# Rise time of an ideally bootstrapped output transistor

Dear colleague,

The output transistor of your polysilicon row driver has to charge a row line fully to the clock level, and its channel has to fit into a narrow phone bezel. The problem below turns a time budget into a channel width. The device is a model transistor, so the times and widths are those of the model.

## The problem

An n-channel transistor has its drain on a clock line and its source on the row line, which is a single capacitance $C$ to ground. All voltages are measured from the low clock level, 0 V. The driver works in two steps.

1. **Precharge.** Clock and row line are at 0 V. An input transistor, with gate and drain at $V_{DD}$, charges the gate node of the output transistor until its own overdrive has fallen to zero. Its gate then returns to 0 V. Its other two terminals stay at 0 V or above and its threshold is positive, so it is off and the gate node floats.
2. **Drive.** At $t=0$ the clock steps to $V_{DD}$ and stays there. A capacitor $C_b$ between gate node and row line lifts the gate as the row line rises.

The two transistors of a driver share one threshold voltage $V_T$. The data are:

| Quantity | Value | Status |
|---|---|---|
| clock and supply level $V_{DD}$ | 12 V | given |
| permitted remaining error $x$ | 0.1 V | given |
| time budget $t_b$ | 400 ns | given |
| trial channel width $W$ | 200 µm | given |
| channel length $L$ | 4 µm | given |
| gate oxide thickness $d$ | 100 nm | given |
| row pitch $p$ | 60 µm | given |
| row line capacitance $C$ | 50 pF | assumed |
| electron mobility $\mu$ | 80 cm²/(V s) | assumed |
| relative permittivity of the oxide $\varepsilon_r$ | 3.9 | assumed |
| nominal threshold $V_T$ | 1.5 V | assumed |
| largest threshold deviation $\delta$, either sign | 0.5 V | assumed |

(a) Derive the time in which the row line rises from 0 V to $V_{DD}-x$.

(b) Evaluate it for the trial width and the nominal threshold.

(c) Find the smallest width that meets the budget at the nominal threshold.

(d) Find the smallest width that meets the budget for every threshold between $V_T-\delta$ and $V_T+\delta$. Then check a drawn width of 150 µm, and find the length of bezel that its channel area needs if each row has one driver within its pitch.

## The premises

The mobility is constant, the threshold referred to the source is constant, and the gradual-channel approximation holds. Beyond pinch-off the current stays at its pinch-off value. The row line has no resistance, and the clock source holds its level under load. The bootstrap is ideal: $C_b$ is the gate node's only capacitance in the charge balance, so overlap capacitances and the changing channel charge are left out of it.

## Solution

### (a) The formula

**The overdrive is constant.** The charge on the floating gate node is $C_b(V_G-V_{out})$. No current reaches this node, so $V_G-V_{out}$ keeps its precharged value. The input transistor stopped conducting at $V_{DD}-V_G=V_T$, while the row line was at 0 V. Hence

$$V_G-V_{out}=V_{DD}-V_T,\qquad u\equiv V_G-V_{out}-V_T=V_{DD}-2V_T .$$

The charge on $C_b$ does not change either. The capacitor therefore takes no current from the row line, and the transistor charges $C$ alone.

**The current.** Let $v=V_{DD}-V_{out}$ be the drain-source voltage. It is also the error that remains on the row line. At a point of the channel with potential $\varphi$ above the source, the mobile charge per area has magnitude $C_{ox}(u-\varphi)$, with $C_{ox}=\varepsilon_r\varepsilon_0/d$. Integration along the channel gives, for $v\le u$,

$$I=k\int_0^{v}(u-\varphi)\,d\varphi=k\left(uv-\frac{v^2}{2}\right),\qquad k=\mu C_{ox}\frac{W}{L}.$$

At $v=u$ the mobile charge at the drain end vanishes. For $v\ge u$ the current is therefore $I=ku^2/2$.

**The slew.** The row line obeys $C\,dV_{out}/dt=I$, which is $C\,dv/dt=-I$. The start is at $v=V_{DD}$. Since $u<V_{DD}$, the transistor starts in saturation and delivers a constant current until $v=u$. This takes

$$t_1=\frac{C(V_{DD}-u)}{ku^2/2}=\frac{2C(V_{DD}-u)}{ku^2}.$$

**The settling.** From $v=u$ down to $v=x<u$ the transistor is in its linear regime, and

$$t_2=\frac{C}{k}\int_x^u\frac{dv}{uv-v^2/2}.$$

Partial fractions give

$$\frac{1}{uv-v^2/2}=\frac{2}{v(2u-v)}=\frac1u\left(\frac1v+\frac1{2u-v}\right),$$

whose antiderivative is $\frac1u\ln\frac{v}{2u-v}$. It is zero at the upper limit $v=u$, so the lower limit supplies the whole result:

$$t_2=\frac{C}{ku}\ln\frac{2u-x}{x}.$$

**The rise time** is the sum,

$$\boxed{t_r=\frac{2C(V_{DD}-u)}{ku^2}+\frac{C}{ku}\ln\frac{2u-x}{x}},\qquad 0<x<u<V_{DD}.$$

Solving the settling law for the error, with $t'$ counted from the end of the slew, gives the waveform

$$v(t')=\frac{2u}{1+e^{kut'/C}} .$$

It starts at $v=u$ and tends to zero, so the row line approaches the full clock level.

### (b) The trial width

The oxide capacitance per area is

$$C_{ox}=\frac{\varepsilon_r\varepsilon_0}{d}=34.5\ \mathrm{nF/cm^2}.$$

With the trial width this gives

$$k=\mu C_{ox}\frac WL=0.138\ \mathrm{mA/V^2}.$$

The overdrive is

$$u=12\ \mathrm V-2\times 1.5\ \mathrm V=9.0\ \mathrm V,$$

which lies between $x$ and $V_{DD}$, as the formula requires. Since $1\ \mathrm{pF\,V/mA}=1\ \mathrm{ns}$, the slew takes

$$t_1=\frac{2\,(50\ \mathrm{pF})(3.0\ \mathrm V)}{(0.138\ \mathrm{mA/V^2})(9.0\ \mathrm V)^2}=26.8\ \mathrm{ns}.$$

The time constant of the settling is

$$\frac{C}{ku}=\frac{50\ \mathrm{pF}}{(0.138\ \mathrm{mA/V^2})(9.0\ \mathrm V)}=40.2\ \mathrm{ns},$$

and the logarithm is $\ln[(2u-x)/x]=5.19$. Thus $t_2=209$ ns, and

$$t_r=t_1+t_2=235\ \mathrm{ns}.$$

The settling takes the larger part of this time. If you reduce the permitted error from $x$ to $x/10$, the formula adds

$$\frac{C}{ku}\ln\frac{20u-x}{2u-x}=92.8\ \mathrm{ns},$$

which is more than the whole slew.

### (c) The width at the nominal threshold

Both terms of $t_r$ contain $1/k$, and $k$ is proportional to $W$. At fixed $L$, $C$ and voltages the rise time is therefore proportional to $1/W$, and the smallest width that meets the budget is

$$W_{min}=W\,\frac{t_r}{t_b}=200\ \mathrm{µm}\times\frac{235\ \mathrm{ns}}{400\ \mathrm{ns}}=118\ \mathrm{µm}.$$

### (d) The width for the whole threshold range

We first need the slowest case. With $m=\min(u,v)$, both regimes of the current are contained in $I=k(um-m^2/2)$, and

$$\frac{\partial I}{\partial u}=k\,\min(u,v)>0 .$$

A larger overdrive thus raises the current at each value of $v$, and the time $C\int_x^{V_{DD}}dv/I$ falls. The slowest driver is the one with the smallest $u$, hence with the highest threshold.

The threshold enters $u$ twice: once through the precharge and once through the output transistor. A rise by $\delta$ costs $2\delta$ of overdrive:

$$u'=V_{DD}-2(V_T+\delta)=8.0\ \mathrm V.$$

At the trial width the two terms become

$$t_1'=45.2\ \mathrm{ns},\qquad t_2'=229\ \mathrm{ns},\qquad t_r'=275\ \mathrm{ns}.$$

The required width is

$$W'_{min}=200\ \mathrm{µm}\times\frac{275\ \mathrm{ns}}{400\ \mathrm{ns}}=137\ \mathrm{µm},$$

which is 1.17 times the width found in (c).

The drawn width of 150 µm lies above this limit. Its slowest rise time is

$$275\ \mathrm{ns}\times\frac{200\ \mathrm{µm}}{150\ \mathrm{µm}}=366\ \mathrm{ns},$$

within the budget of 400 ns.

The channel area is $W_dL$, where $W_d$ is the drawn width. A driver confined to one row pitch has a strip of height $p$, so the channel area alone needs a bezel length of at least

$$b=\frac{W_dL}{p}=\frac{(150\ \mathrm{µm})(4\ \mathrm{µm})}{60\ \mathrm{µm}}=10.0\ \mathrm{µm}.$$

## Why more width cannot replace the bootstrap

Suppose that $C_b$ were removed and the gate node were held at its precharged voltage $V_{DD}-V_T$ instead of floating. The overdrive would then be $u-V_{out}$, and it would shrink as the row line rises. The drain-source voltage $V_{DD}-V_{out}$ exceeds this overdrive because $V_{DD}>u$, so the transistor would stay in saturation:

$$C\frac{dV_{out}}{dt}=\frac k2(u-V_{out})^2,\qquad V_{out}(t)=u-\frac{u}{1+kut/(2C)} .$$

The row line would approach $u$ and not $V_{DD}$. At the nominal threshold the error would remain above $V_{DD}-u=2V_T=3.0$ V, compared with the permitted 0.1 V. A larger $W$ raises $k$ and shortens the approach, but leaves this limit where it is.

The plot below shows the row line voltage after the clock step with the ideal bootstrap and with the gate held, at the nominal threshold and $C=50$ pF. With the gate held, a transistor of four times the trial width leads at first, but it still stays below $u$. The bootstrapped transistor of the trial width, 200 µm, carries the row line past $u$ and towards $V_{DD}$.

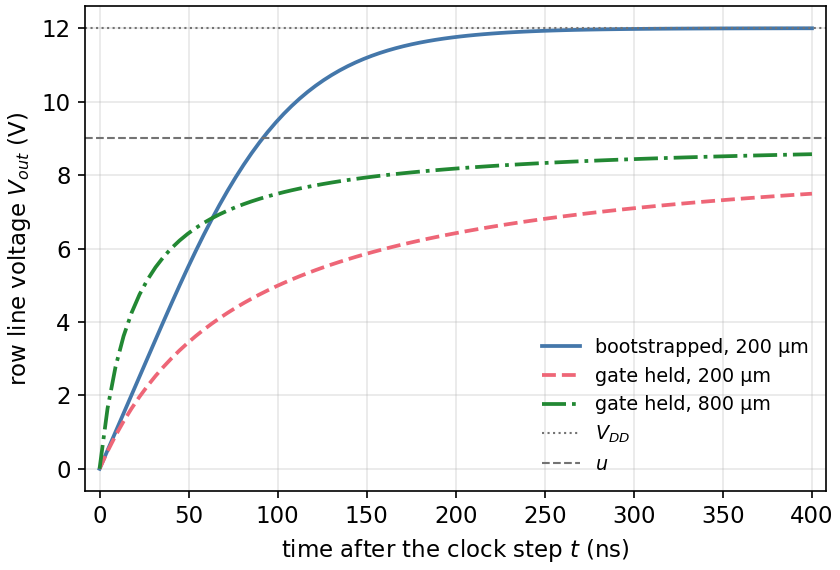

With the ideal bootstrap the gate node follows the row line. At the end of the rise it stands at

$$V_G=(V_{DD}-V_T)+(V_{DD}-x)=22.4\ \mathrm V,$$

above the supply level, while the gate-source voltage is still $V_{DD}-V_T=10.5$ V. This raised gate voltage keeps the overdrive at $u$ and lets the row line come within $x$ of the clock level.